Student: For a normalised eigenfunction Ψ of a Hamiltonian H, with eigenvalue E, I can see why a commutator has zero mean. H acts to the left in ⟨Ψ|HW|Ψ⟩ and to the right in ⟨Ψ|WH|Ψ⟩, both give E⟨W⟩, and so ⟨[H, W]⟩ = 0. That is the hypervirial theorem for the operator W. But a variational function need not obey HΨ = EΨ. Why should the forces on its electrons balance?

Lecturer: They need not balance, but a condition on the trial family makes them do so. Take atomic units, ħ = mₑ = e = 4πε₀ = 1, with lengths in bohr, energies in hartree and forces in hartree/bohr. There are N electrons of charge −1, with positions rⱼ and momenta pⱼ = −i∇ⱼ, and nuclei of charge Zₙ clamped at the points Rₙ. The Hamiltonian is nonrelativistic and contains no spin:

H = T + Vₑₙ + Vₑₑ + U,   (1)

T = ½ Σⱼ pⱼ²,
Vₑₙ = −Σⱼ Σₙ Zₙ/|rⱼ − Rₙ|,
Vₑₑ = Σ 1/|rⱼ − rₖ|, summed over pairs j < k,
U = Σⱼ u(rⱼ).

Here u is the real potential energy of one electron in the applied static field. For a uniform field F it is u = F·r, so that the field pushes each electron with the force −F. The energy of the nuclei among themselves and in the field does not depend on the electrons, and we leave it out of H. Scalar products are antilinear in their first member, and ⟨A⟩ means ⟨Ψ|AΨ⟩.

Student: And what do you assume about the trial functions?

Lecturer: A trial family is a set of normalised antisymmetric functions of the electrons' positions and spins. It need not be a linear space. Each member has the energy E = ⟨H⟩. We single out one member Ψ and one operator W, and make four assumptions.

Premise 1. W is hermitian, in the full sense of self-adjoint, so that exp(iaW) is unitary for every real number a.

Premise 2. The family is invariant: if Φ belongs to it, so does exp(iaW)Φ, for every real a.

Premise 3. Ψ is stationary within the family: along any differentiable curve of members through Ψ, the derivative of E at Ψ is zero whenever it exists.

Premise 4. With Ψ(a) = exp(iaW)Ψ, the functions WΨ and HΨ(a) are square integrable, and HΨ(a) is continuous in a in the norm. Where we integrate by parts, the integrals exist and the boundary terms vanish.

Student: Why say stationary rather than best? In a uniform field I doubt there is a best. If I slide any function far enough against F, its ⟨T⟩ and ⟨Vₑₑ⟩ stay the same, ⟨Vₑₙ⟩ stays negative, and ⟨U⟩ falls without limit.

Lecturer: Your argument shows that a family containing all those translates has no lowest energy, and that is the reason for the wording of Premise 3. A local minimum satisfies the premise, because a differentiable function has zero slope at an interior minimum. The theorem concerns a stationary member where one exists, and existence has to be checked for the family in hand.

Student: Then prove it without the eigenvalue equation.

Lecturer: Follow the curve Ψ(a). By Premise 1 each point of it is normalised, so its energy is E(a) = ⟨Ψ(a)|HΨ(a)⟩ with no denominator. Since H is hermitian, ⟨Ψ|HΨ(a)⟩ = ⟨HΨ|Ψ(a)⟩, and subtracting and adding this quantity gives

E(a) − E(0) = ⟨Ψ(a) − Ψ|HΨ(a)⟩ + ⟨HΨ|Ψ(a) − Ψ⟩.

Divide by a and let a tend to zero. By Premise 4, (Ψ(a) − Ψ)/a tends to iWΨ and HΨ(a) tends to HΨ. The factor i comes out of the first member of a scalar product as −i, so

E′(0) = i(⟨HΨ|WΨ⟩ − ⟨WΨ|HΨ⟩) = i⟨[H, W]⟩.   (2)

The difference in parentheses is what we mean by ⟨[H, W]⟩; it equals ⟨Ψ|(HW − WH)Ψ⟩ whenever both products can act on Ψ. So far Premises 2 and 3 have not been used: stationary or not, the mean of i[H, W] is the slope of the energy along the curve generated by W. Now Premise 2 puts that curve inside the family, and Premise 3 makes the slope zero. Therefore

⟨[H, W]⟩ = 0.   (3)

This is the Epstein–Hirschfelder condition: invariance of the trial family under exp(iaW) is sufficient for its stationary members to satisfy the hypervirial theorem for W.

Student: That looks like something for nothing. The residual (H − E)Ψ can still be far from zero.

Lecturer: It can. The two scalar products in (2) are complex conjugates, and ⟨W⟩ is real, so (2) can be written E′(0) = −2 Im⟨(H − E)Ψ|WΨ⟩. Equation (3) thus sets one real number to zero, the imaginary part of the overlap of the residual with WΨ. It does not make the residual itself vanish.

Student: Try Hartree–Fock, then. Its functions are single determinants, and an operator applied to a determinant generally gives a sum of determinants. How can that family be invariant?

Lecturer: Premise 2 concerns exp(iaW), not W. Let W = Σⱼ wⱼ be a one-electron operator, with the same self-adjoint w acting on each electron. Terms belonging to different electrons commute, so the exponential factorises:

exp(iaW) = Πⱼ exp(iawⱼ).

A determinant of orthonormal spin orbitals ψₖ is a signed sum of products, with one orbital for each electron. In every product each orbital receives the same operator exp(iaw), so

exp(iaW) det[ψₖ(j)] = det[(exp(iaw)ψₖ)(j)].   (4)

The new orbitals are orthonormal because exp(iaw) is unitary, and the result is again a single determinant. In a complete basis, where the orbitals may be any orthonormal functions, it belongs to the family. Equation (3) then holds at every stationary determinant that meets Premise 4.

Student: Not so fast. In unrestricted Hartree–Fock each orbital has spin up or spin down, with a fixed number of each. A w that flips spins takes you out of the family.

Lecturer: It does, so that part needs its own argument. Write w = wᵈ + wᶠ, where wᵈ consists of the up–up and down–down blocks and wᶠ of the two blocks that flip the spin, and let Premises 1 and 4 hold for each part. The operator exp(iawᵈ) keeps up orbitals up and down orbitals down, so (4) gives (3) for Wᵈ = Σⱼ wⱼᵈ. Next, Ψ has a definite total spin projection M, and so has HΨ, because H contains no spin. But WᶠΨ consists of parts with projections M + 1 and M − 1. These are orthogonal to HΨ, so both scalar products in (2) vanish for Wᶠ. Adding the two parts, a stationary unrestricted Hartree–Fock function in a complete basis satisfies (3) for every such one-electron W.

Student: I still see no forces in any of this.

Lecturer: Take W = Pₓ, the x component of the total momentum P = Σⱼ pⱼ. Then exp(iaPₓ) = exp(a Σⱼ ∂/∂xⱼ) replaces each xⱼ by xⱼ + a in the argument of Ψ. This moves the whole electron distribution by −a along x, while the nuclei stay where they are. P commutes with T, and for any potential V the product rule gives [V, pₓ] = i ∂V/∂x. For the three components together,

i[H, P] = −Σⱼ ∇ⱼ(Vₑₙ + Vₑₑ + U).

Each term of Vₑₑ depends on a difference rⱼ − rₖ, so its gradients with respect to rⱼ and rₖ cancel. The term Vₑₙ gives Σₙ fₙ, where

fₙ = −Zₙ Σⱼ (rⱼ − Rₙ)/|rⱼ − Rₙ|³   (5)

is the force that nucleus n exerts on all the electrons. The mean net force on the electrons is therefore

G = i⟨[H, P]⟩ = Σₙ ⟨fₙ⟩ − Σⱼ ⟨∇u(rⱼ)⟩.   (6)

If the family is invariant under translations along some direction, the component of G in that direction vanishes at a stationary member. In a uniform field ∇u = F, and for each such direction

Σₙ ⟨fₙ⟩ = NF.   (7)

The pull of the nuclei cancels the force −NF of the field.

Student: Suppose it does not. What goes wrong that I could calculate?

Lecturer: Define Kₙ as the electrostatic force on nucleus n in the uniform field. It consists of the reaction −⟨fₙ⟩ from the electrons, the force ZₙF of the field, and the repulsion of the other nuclei. The repulsions cancel in pairs when we sum over n, and (6) gives Σₙ ⟨fₙ⟩ = G + NF. Hence

Σₙ Kₙ = (Σₙ Zₙ − N)F − G.   (8)

With G = 0 the forces on the nuclei add up to the total charge times the field. With G ≠ 0 you would calculate a net force −G on the nuclei of a neutral molecule, even with the field switched off.

Student: For the virial theorem you will want W = Σⱼ rⱼ·pⱼ, and that is not hermitian. Premise 1 fails.

Lecturer: So we symmetrise it. Since p·r = r·p − 3i for each electron, the hermitian operator is

D = ½ Σⱼ (rⱼ·pⱼ + pⱼ·rⱼ) = Σⱼ rⱼ·pⱼ − 3iN/2,

and the constant drops out of every commutator. D generates a change of scale about the origin. With λ = exp(a),

exp(iaD)Ψ(r₁, r₂, …) = λ^(3N/2) Ψ(λr₁, λr₂, …),

because both sides equal Ψ at a = 0, and on both sides ∂/∂a acts as Σⱼ rⱼ·∇ⱼ + 3N/2, which is iD. The commutators [p², r·p] = −2ip² and [V, r·p] = i r·∇V give

i[H, D] = 2T − Σⱼ rⱼ·∇ⱼ(Vₑₙ + Vₑₑ + U).

Now use Euler's theorem on homogeneous functions. Vₑₑ is homogeneous of degree −1 in the electron positions, so Σⱼ rⱼ·∇ⱼVₑₑ = −Vₑₑ. Vₑₙ is homogeneous of degree −1 in the electron and nuclear positions together, and its gradient with respect to Rₙ is the fₙ of (5). Thus Σⱼ rⱼ·∇ⱼVₑₙ = −Vₑₙ − Σₙ Rₙ·fₙ. At a stationary member of a family invariant under scaling, (3) becomes the virial theorem

2⟨T⟩ + ⟨Vₑₙ⟩ + ⟨Vₑₑ⟩ + Σₙ Rₙ·⟨fₙ⟩ − Σⱼ ⟨rⱼ·∇u(rⱼ)⟩ = 0.   (9)

In a uniform field the last sum is ⟨U⟩. For an atom at the origin with no field, (9) reduces to 2⟨T⟩ = −⟨Vₑₙ + Vₑₑ⟩.

Student: Equation (9) contains position vectors. I can spoil it by choosing another origin.

Lecturer: Move the origin to a point b. The energies ⟨T⟩, ⟨Vₑₙ⟩ and ⟨Vₑₑ⟩ and all the forces are unchanged, while Rₙ becomes Rₙ − b and rⱼ becomes rⱼ − b. By (6), the left side of (9) changes by −b·G. So you can spoil it if G ≠ 0, and you cannot if the forces balance. A family invariant under both translations and scaling gives the virial theorem about every origin.

Student: And the position operator itself?

Lecturer: For W = Σⱼ xⱼ, the operator exp(iaW) multiplies Ψ by a phase that adds a to the x momentum of every electron. This W commutes with all the potentials, and [pₓ², x] = −2ipₓ, so i[H, W] = Pₓ. Invariance under these phase factors therefore gives

⟨Pₓ⟩ = 0,   (10)

and likewise for y and z. The operators P, D and Σⱼ rⱼ are all one-electron operators without spin. A stationary unrestricted Hartree–Fock function in a complete basis thus has G = 0 and obeys (9) and (10), under Premise 4.

Student: But any real function obeys (10), since Ψ ∂Ψ/∂xⱼ is half the derivative of Ψ² and integrates to zero. A family of real functions is not invariant under your phase factors.

Lecturer: Correct, and your example proves that the condition is not necessary. Without invariance, (3) may hold for another reason or it may fail.

Student: Why insist on a complete basis? Would a large finite one not do?

Lecturer: If w maps the span of the basis into itself, so does exp(iaw), and the argument from (4) goes through. For w = pₓ no finite basis has this property. A hermitian operator that maps a finite-dimensional space into itself has an eigenvector there, and the eigenfunctions of pₓ vary as exp(ikx), which is not square integrable.

Student: That shows a gap in the proof. Show me an optimised function that really fails.

Lecturer: Take one electron, a nucleus Z at the origin, a uniform field, and the family (2α/π)^(3/4) exp(−αr²) with α > 0. The Gaussian integrals give ⟨T⟩ = 3α/2 and ⟨Vₑₙ⟩ = −2Z√(2α/π), and ⟨U⟩ = 0 by spherical symmetry. Setting dE/dα = 3/2 − Z√(2/(πα)) to zero gives the minimum at α = 8Z²/(9π). Scaling turns α into λ²α, so the family is invariant under exp(iaD), and indeed 2⟨T⟩ = 8Z²/(3π) = −⟨Vₑₙ⟩ at the minimum. But a translated Gaussian is not in the family. The spherical cloud feels no mean force from the nucleus at its centre, so G = −F. This optimised function satisfies the virial theorem and violates force balance in every nonzero field.

Student: So I need infinitely many basis functions to repair it.

Lecturer: One more parameter is enough. From any family of functions Φ, form the larger family of all exp(iaW)Φ with a real. It is invariant, since exp(ia′W) exp(iaW) = exp(i(a + a′)W). For W = Pₓ this means letting the basis functions move together, off the nuclei. Moreover, if the old optimum violated (3), then by (2) the energy has a nonzero slope in a there, and a small a of the proper sign lowers it.

Student: Let me see that happen for LiH, with numbers.

Lecturer: Take a model of the molecule with N = 4. The lithium nucleus, Z₁ = 3, sits on the x axis at X₁ = 0, and the proton, Z₂ = 1, at X₂ = R, with an assumed R = 3 bohr. A uniform field of F = 0.01 atomic units, or 5.14 V/nm, points along +x, from Li to H. Put two electrons of opposite spin into each of the normalised Gaussians

φₙ = (2αₙ/π)^(3/4) exp(−αₙ|r − Rₙ|²),  n = 1, 2,

with assumed exponents α₁ = 2 bohr⁻² and α₂ = 0.2 bohr⁻². The trial family consists of their normalised determinant, displaced rigidly by any distance s along x. It is invariant under exp(iaPₓ), which turns s into s − a. Transverse forces vanish by axial symmetry, so from here on a force means its x component. All the numbers that follow belong to this model.

Student: The two Gaussians overlap, so you cannot just add their densities.

Lecturer: We orthogonalise them. Let g(β, c) = (β/π)^(3/2) exp(−β[(x − c)² + y² + z²]) be a cloud of unit weight centred at x = c. At s = 0 we have φ₁² = g(2α₁, 0) and φ₂² = g(2α₂, R), and completing the square in the exponent gives

φ₁φ₂ = S g(α₁ + α₂, α₂R/(α₁ + α₂)),

S = [2√(α₁α₂)/(α₁ + α₂)]^(3/2) exp(−α₁α₂R²/(α₁ + α₂)) = 0.0849,

where S is the overlap integral. Replacing φ₂ by (φ₂ − Sφ₁)/√(1 − S²) makes the orbitals orthonormal and changes the determinant by a constant factor. The density is twice the sum of their squares:

ρ = 2(φ₁² + φ₂² − 2Sφ₁φ₂)/(1 − S²).

It consists of three clouds, whose exponents βₖ and centres cₖ are those just listed for φ₁², φ₂² and φ₁φ₂. Their weights are q₁ = q₂ = 2/(1 − S²) = 2.0145 and q₃ = −4S²/(1 − S²) = -0.0290, which add up to 4. The displacement adds s to each centre.

Student: You still need the kinetic energy and the electron repulsion before you can optimise.

Lecturer: A rigid displacement changes neither, so they go into a constant. For the attraction we need the potential and field of a unit cloud at a distance d from its centre. Integrating the cloud over a sphere of radius d gives the enclosed weight

Q = erf(d√β) − 2d√(β/π) exp(−βd²).

By Newton's shell theorem, the inner shells contribute Q/d to the potential and Q/d² to the field. The outer shells contribute 2√(β/π) exp(−βd²) to the potential and nothing to the field. The potential v and the field h are therefore

v(β, d) = erf(d√β)/d,  h(β, d) = Q/d² = −∂v/∂d.

If d is given a sign, the same formulas make v even and h odd, with the limits v = 2√(β/π) and h = 0 at d = 0. Write dₖₙ = cₖ + s − Xₙ for the position of cloud k relative to nucleus n. Then

E(s) = C − Σₖ Σₙ qₖZₙ v(βₖ, dₖₙ) + 4Fs,   (11)

⟨fₙ⟩ = −Zₙ Σₖ qₖ h(βₖ, dₖₙ),   (12)

where C contains ⟨T⟩, ⟨Vₑₑ⟩ and the value of ⟨U⟩ at s = 0. Differentiating (11) and using (12) gives dE/ds = −⟨f₁⟩ − ⟨f₂⟩ + 4F = −G. That is (2) for this model, the minus sign arising because s decreases as a increases.

Student: You promised to check that a stationary member exists.

Lecturer: Solving dE/ds = 0 near s = 0 gives sₘ = −0.0109 bohr. The curvature there is κ = d²E/ds² = 36.1 hartree/bohr², which is positive, so this is a local minimum and Premise 3 holds. The forces on the electrons follow from (12). Those on the nuclei are K₁ = −⟨f₁⟩ + Z₁F − Z₁Z₂/R² and K₂ = −⟨f₂⟩ + Z₂F + Z₁Z₂/R². In hartree/bohr, for the function centred on the nuclei and for the optimised one:

Force                            s = 0      s = sₘ
⟨f₁⟩, Li nucleus on electrons    -0.5744    -0.1825
⟨f₂⟩, proton on electrons        0.2199     0.2225
−4F, field on electrons          -0.0400    -0.0400
G, net force on electrons        -0.3945    0
K₁, on the Li nucleus            0.2711     -0.1208
K₂, on the proton                0.1234     0.1208
K₁ + K₂                          0.3945     0

At s = 0 the unbalanced force is 9.9 times the whole force of the field on the electrons, and the nuclei of the neutral molecule feel the net force −G, as (8) requires. At sₘ both sums vanish. The separate forces K₁ and K₂ do not, and (8) makes no claim about them.

The displacement s runs along the horizontal axis of the plot, which shows these forces at R = 3 bohr and F = 0.01 atomic units, with the exponents held fixed. The curves of G and K₁ + K₂ are mirror images and cross zero together at sₘ = −0.0109 bohr, where K₁ and K₂ are equal and opposite. Nearly all of the change is in the force on the Li nucleus, while the force on the proton hardly varies.

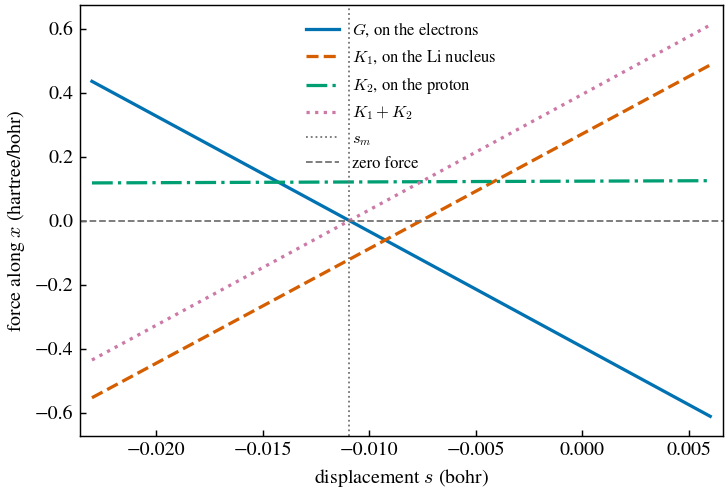

Student: Can so small a displacement really remove that much force?

Lecturer: Expand about the minimum. To leading order G = −κ(s − sₘ) and E(s) − E(sₘ) = ½κ(s − sₘ)². At s = 0 these give a force of −0.394 hartree/bohr and an excess energy of 0.00215 hartree. Both agree within one per cent with the full formulas, which give −0.395 hartree/bohr and 0.00215 hartree. An error in s enters the force in first order and the energy in second order.

Student: Then show me that it is the field being balanced, and that you have not merely corrected a poor starting function.

Lecturer: Repeat the optimisation with F = 0. The stationary point is then s₀ = −0.00982 bohr, where the pulls of the two nuclei cancel each other. A function held at any fixed s has the same nuclear pull in every field, since (12) does not contain F, so it cannot satisfy (7) at two different fields. In the invariant family, switching on the field moves the optimum by −0.00111 bohr, against the field. That displacement raises the total pull of the nuclei from zero to 0.0400 hartree/bohr, which is the NF of (7).